# Tilt and compression moduli of a vortex lattice

A bent or squeezed vortex lattice pays elastic energy through the magnetic interaction of its lines. That interaction has range $\lambda$, so the moduli depend on the wave vector $\mathbf k$ of the deformation. This guide derives that dependence and evaluates it for a lattice whose spacing exceeds $\lambda$. Cover the text below each **Predict** before you read on.

## 1. Premises and conventions

SI units are used. The superconductor is isotropic, infinite and free of pinning. Its lines lie along $z$ on a triangular lattice of spacing $a$, with areal density $n=B/\Phi_0$, where $\Phi_0=h/2e$ and $B$ is the mean induction. Small displacements $\mathbf s$ are perpendicular to $z$, and $n$ is held fixed.

The London energy and field equation are

$$F=\frac1{2\mu_0}\int\left[\mathbf b^2+\lambda^2(\nabla\times\mathbf b)^2\right]d^3r,\qquad \mathbf b-\lambda^2\nabla^2\mathbf b=\mathbf Q .$$

The source $\mathbf Q$ carries flux $\Phi_0$ along each line, smeared over a core of radius $\xi<\lambda$. The core model is a form factor whose square is $1/(1+\xi^2k^2)$. No further core energy is included.

Integrating the curl term by parts, with $\nabla\cdot\mathbf b=0$, gives $F=\frac1{2\mu_0}\int\mathbf b\cdot\mathbf Q\,d^3r$. In Fourier space $\mathbf b=\mathbf Q/(1+\lambda^2k^2)$. The energy is therefore a double sum over lines,

$$F=\frac{\Phi_0^2}{2\mu_0}\sum_{\mu\nu}\iint d\mathbf r_\mu\cdot d\mathbf r_\nu\,V(\mathbf r_\mu-\mathbf r_\nu),$$

where $V$ has the Fourier transform

$$G(k^2)=\frac1{(1+\lambda^2k^2)(1+\xi^2k^2)} .$$

## 2. Energy of one elastic wave

Let $\mathbf s=\mathbf s_0\cos(\mathbf k_\perp\cdot\mathbf R+k_zz+\varphi)$ for the line at lattice site $\mathbf R$. Line elements are $d\mathbf r=(\partial_z\mathbf s,1)\,dz$. To second order, a pair of elements contributes

$$\partial_z\mathbf s\cdot\partial_z\mathbf s'\,V+\tfrac12(s_\alpha-s'_\alpha)(s_\beta-s'_\beta)\,\partial_\alpha\partial_\beta V .$$

**Predict:** what do these products become after averaging over position and $\varphi$, if the two phases differ by $\theta$?

The averages follow from $\langle\cos\varphi\cos(\varphi+\theta)\rangle=\frac12\cos\theta$:

- $\langle\partial_z\mathbf s\cdot\partial_z\mathbf s'\rangle=\frac12k_z^2s_0^2\cos\theta$
- $\langle(s_\alpha-s'_\alpha)(s_\beta-s'_\beta)\rangle=s_{0\alpha}s_{0\beta}(1-\cos\theta)$

Terms linear in $\mathbf s$ average to zero. Write the mean elastic energy density as $\frac14s_{0\alpha}\Phi_{\alpha\beta}s_{0\beta}$. With $n\Phi_0^2=B\Phi_0$ and $\theta=\mathbf k_\perp\cdot\mathbf R+k_z\zeta$,

$$\Phi_{\alpha\beta}=\frac{B\Phi_0}{\mu_0}\sum_{\mathbf R}\int d\zeta\left[k_z^2\delta_{\alpha\beta}\cos\theta\,V+(1-\cos\theta)\,\partial_\alpha\partial_\beta V\right].\tag{1}$$

The Poisson formula turns the sum over $\mathbf R$ into $n$ times a sum over reciprocal vectors $\mathbf K$, and each derivative pair into $-q_\alpha q_\beta$. Hence

$$\Phi_{\alpha\beta}(\mathbf k)=\frac{B^2}{\mu_0}\sum_{\mathbf K}\left[f_{\alpha\beta}(\mathbf k+\mathbf K)-f_{\alpha\beta}(\mathbf K)\right],\quad f_{\alpha\beta}(\mathbf q)=(q_\alpha q_\beta+q_z^2\delta_{\alpha\beta})\,G(q^2),\tag{2}$$

where $\alpha,\beta$ are $x$ or $y$, and terms at $\pm\mathbf K$ are added in pairs.

## 3. The continuum term

Elasticity theory with dispersive moduli writes the same matrix as

$$\Phi_{\alpha\beta}=(c_{11}-c_{66})k_\alpha k_\beta+\delta_{\alpha\beta}(c_{66}k_\perp^2+c_{44}k_z^2).$$

Here $c_{11}$ is the modulus of uniaxial compression, $c_{44}$ that of tilt and $c_{66}$ that of shear.

**Predict:** which moduli does the term $\mathbf K=0$ of (2) supply?

That term is $(B^2/\mu_0)\,G(k^2)\,(k_\alpha k_\beta+k_z^2\delta_{\alpha\beta})$. Comparison gives $c_{66}=0$ and, for $\xi k\to0$,

$$\boxed{c_{11}^{(0)}(k)=c_{44}^{(0)}(k)=\frac{B^2}{\mu_0}\,\frac1{1+\lambda^2k^2}}\tag{3}$$

Shear receives nothing from this term, so it does not inherit this dispersion.

## 4. What the other reciprocal vectors add

**Tilt.** Take $\mathbf k=(0,0,k_z)$ and set $p=k_z^2$, $u=K^2$. Lattice symmetry replaces $K_x^2$ by $u/2$ in the sum. Dividing $\Phi_{xx}$ by $p$ gives

$$c_{44}(k_z)=\frac{B^2}{\mu_0}\sum_{\mathbf K}\left[G(u+p)+\frac u{2p}\{G(u+p)-G(u)\}\right].\tag{4}$$

Now make a smoothing approximation: replace the sum over $\mathbf K\ne0$ by an integral over $K>k_B$. The circle $\pi k_B^2=4\pi^2n$ has the area of the Brillouin zone, so $k_B^2=4\pi B/\Phi_0$. The sum becomes $k_B^{-2}\int_{k_B^2}^\infty du$.

Shift $u+p\to u$ in the term $uG(u+p)$, using a common finite upper limit. The leftover piece at that limit vanishes because $uG\to0$. The integral of the bracket is then $\frac12J(k_B^2,p)$, with

$$J(u_0,p)=\int_{u_0+p}^\infty G\,du-\frac1p\int_{u_0}^{u_0+p}uG\,du .$$

Partial fractions give both integrals. With $q=u_0+p$,

$$J=\frac1{\lambda^2-\xi^2}\left[\ln\frac{\lambda^2(1+\xi^2q)}{\xi^2(1+\lambda^2q)}-\frac1{\xi^2p}\ln\frac{1+\xi^2q}{1+\xi^2u_0}+\frac1{\lambda^2p}\ln\frac{1+\lambda^2q}{1+\lambda^2u_0}\right].\tag{5}$$

Since $B^2/k_B^2=B\Phi_0/4\pi$, the added tilt modulus is $(B\Phi_0/8\pi\mu_0)\,J(k_B^2,k_z^2)$. For $\xi\to0$, with $\kappa=\lambda/\xi$, it becomes

$$\boxed{c_{44}^{(1)}=\frac{B\Phi_0}{8\pi\mu_0\lambda^2}\left\{\ln\frac{\kappa^2}{1+\lambda^2k_B^2+\lambda^2k_z^2}-1+\frac1{\lambda^2k_z^2}\ln\left[1+\frac{\lambda^2k_z^2}{1+\lambda^2k_B^2}\right]\right\}}\tag{6}$$

The last two terms together lie between $-1$ and 0, because $0<\ln(1+y)<y$ for $y>0$. The first logarithm therefore leads as $\kappa\to\infty$ at fixed $\lambda k_B$ and $\lambda k_z$.

**Compression.** Take $\mathbf k=(k,0,0)$ with $k\to0$. Each pair $\pm\mathbf K$ contributes through $\frac12k^2\partial_x^2(K_x^2G)$ per vector. With $\langle K_x^2\rangle=u/2$ and $\langle K_x^4\rangle=3u^2/8$ over directions,

$$\left\langle\partial_x^2(K_x^2G)\right\rangle=2G+5uG'+\tfrac32u^2G''=\frac d{du}\left[2uG+\tfrac32u^2G'\right].$$

The same smoothing leaves only the lower limit of the integral. Including $\mathbf K=0$,

$$c_{11}(0)=\frac{B^2}{\mu_0}\left[1-G-\tfrac34uG'\right]_{u=k_B^2}\;\xrightarrow{\;\xi\to0\;}\;\frac{B^2}{\mu_0}\left[\frac X{1+X}+\frac{3X}{4(1+X)^2}\right],\quad X=\lambda^2k_B^2.\tag{7}$$

**Predict:** does the continuum value $B^2/\mu_0$ survive when the lines are far apart?

It does not. The bracket tends to 1 for $X\to\infty$, the dense lattice, but to 0 for $X\to0$. In a sparse lattice the terms $\mathbf K\ne0$ cancel the continuum compression modulus, and (3) alone must not be used.

## 5. The sparse lattice, line by line

When $\lambda<a$, return to (1), where neighbours enter through decaying functions. No smoothing is needed. Define

$$v_p(R)=\int d\zeta\,\cos(k_z\zeta)\,V=\frac{K_0(q_\lambda R)-K_0(q_\xi R)}{2\pi(\lambda^2-\xi^2)},\qquad q_\lambda^2=\lambda^{-2}+p,\quad q_\xi^2=\xi^{-2}+p,$$

where $K_0$ is a modified Bessel function. This holds because $K_0(qR)/2\pi$ has the two-dimensional transform $1/(K^2+q^2)$, and $G$ splits into two such fractions.

**Compression.** For $\mathbf k=(k,0,0)$ the term $\mathbf R=0$ drops out, since $1-\cos0=0$:

$$\boxed{c_{11}(k)=\frac{B\Phi_0}{\mu_0}\sum_{\mathbf R\ne0}\frac{1-\cos(kR_x)}{k^2}\,\partial_x^2v_0(R)}\tag{8}$$

For $k\to0$ the fraction becomes $R_x^2/2$. Only neighbours resist compression.

**Tilt.** A line also resists its own bending. Its term $\mathbf R=0$ is $B\Phi_0/4\pi\mu_0$ times the integral of the bracket in (4) over all $u=K^2>0$, and that integral is $\frac12J(0,p)$. For the neighbours, symmetry replaces $\partial_x^2$ by $\frac12\nabla^2$:

$$\boxed{c_{44}(k_z)=\frac{B\Phi_0}{8\pi\mu_0}J(0,p)+\frac{B\Phi_0}{\mu_0}\sum_{\mathbf R\ne0}\left[v_p+\frac{\nabla^2v_0-\nabla^2v_p}{2p}\right]}\tag{9}$$

Here $\nabla^2$ multiplies each $K_0(qR)$ by its own $q^2$.

**Predict:** what should $c_{44}$ become for a uniform tilt, $k_z\to0$?

Differentiating $q^2K_0(qR)$ with respect to $p$ gives $K_0+\frac12R\,\partial_RK_0$, so the bracket in (9) tends to $\frac12v_0-\frac14Rv_0'$. For the line itself, $J(0,p)$ tends to $\int_0^\infty G\,du=4\pi v_0(0)$. Thus

$$c_{44}(0)=\frac{B\Phi_0}{\mu_0}\sum_{\mathbf R}\left[\tfrac12v_0-\tfrac14Rv_0'\right],\tag{10}$$

where the site $\mathbf R=0$ contributes $\frac12v_0(0)$.

Thermodynamics gives the same answer. The straight lattice has energy density $w_0=(B\Phi_0/2\mu_0)\sum_{\mathbf R}v_0(R)$ with $R\propto B^{-1/2}$. Differentiation turns $B\,dw_0/dB$ into (10). With $H=dw_0/dB$, the uniform tilt modulus is $c_{44}(0)=BH$.

## 6. Numerical illustration: weak field, weak tilt dispersion

Take a model of a clean, unpinned, niobium-like metal. Its penetration depth $\lambda=$ 40 nm and core radius $\xi=$ 10 nm are assumed, so the results belong to the model and not to niobium. The given induction is $B=$ 0.05 T.

**Lengths.** For the triangular lattice $n=2/(\sqrt3a^2)$, hence

$$a=\sqrt{\frac{2\Phi_0}{\sqrt3B}}=219\ \text{nm}.$$

This exceeds $\lambda$, so the sparse forms are the convenient ones. The zone radius gives $\lambda k_B=$ 0.697.

**Moduli.** The compression wave runs along $x$, a nearest-neighbour direction, and the tilt wave along $z$. The column "continuum" is the $\mathbf K=0$ term $(B^2/\mu_0)G(k^2)$, with the core factor kept. The other columns use (8) and (9), with their limits at $k\to0$.

| $k/k_B$ | continuum (Pa) | $c_{11}$ (Pa) | $c_{44}$ (Pa) |
|---|---|---|---|
| 0 | 1990 | 778 | 6290 |
| 1/2 | 1760 | 566 | 5890 |
| 1 | 1300 | 204 | 4990 |

**Reading the table.** At long wavelength $c_{11}$ is less than half of $B^2/\mu_0$: the terms $\mathbf K\ne0$ cancel more than half of the continuum value. The tilt modulus is more than three times $B^2/\mu_0$, because the lines' own tension supplies most of it: 6050 Pa of the 6290 Pa at $k_z\to0$.

From $k_z\to0$ to $k_B$ the tilt modulus falls by 20.7 percent, less than a quarter. The fall of $c_{11}$ comes entirely from the factor $[1-\cos(kR_x)]/k^2$ in (8).

The elastic modulus is plotted against $k/k_B$ for the tilt and compression waves of the table, with $B=$ 0.05 T, $\lambda=$ 40 nm and $\xi=$ 10 nm held fixed; the neighbour sums include the three nearest shells. Over the whole range shown, $c_{44}$ lies above the continuum term and $c_{11}$ below it.

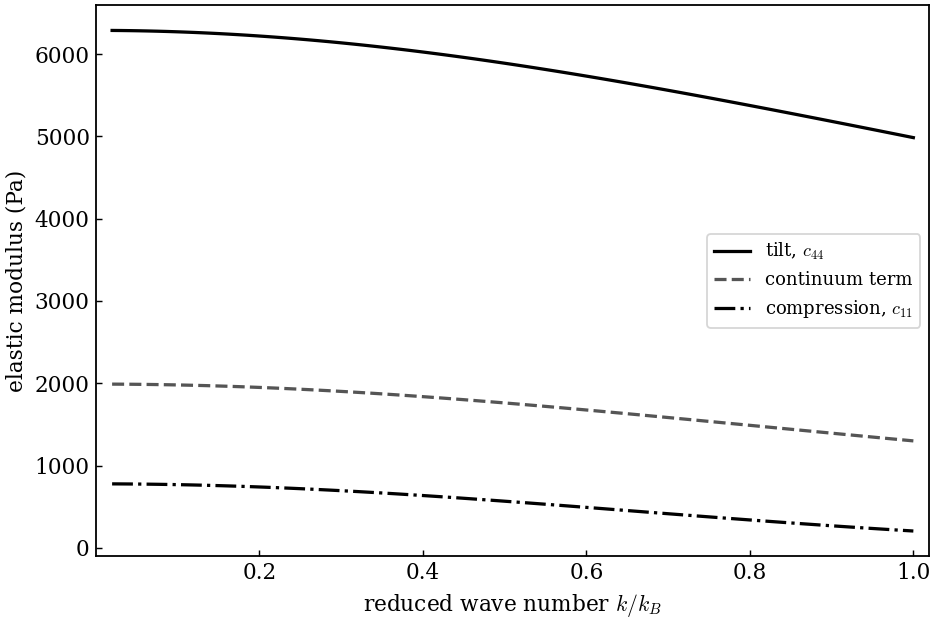

For comparison, smoothing with the core factor kept gives $c_{11}(0)=$ 1040 Pa and $c_{44}(0)=$ 6590 Pa. In this model the line-by-line sums give $c_{11}(0)=$ 778 Pa and $c_{44}(0)=$ 6290 Pa.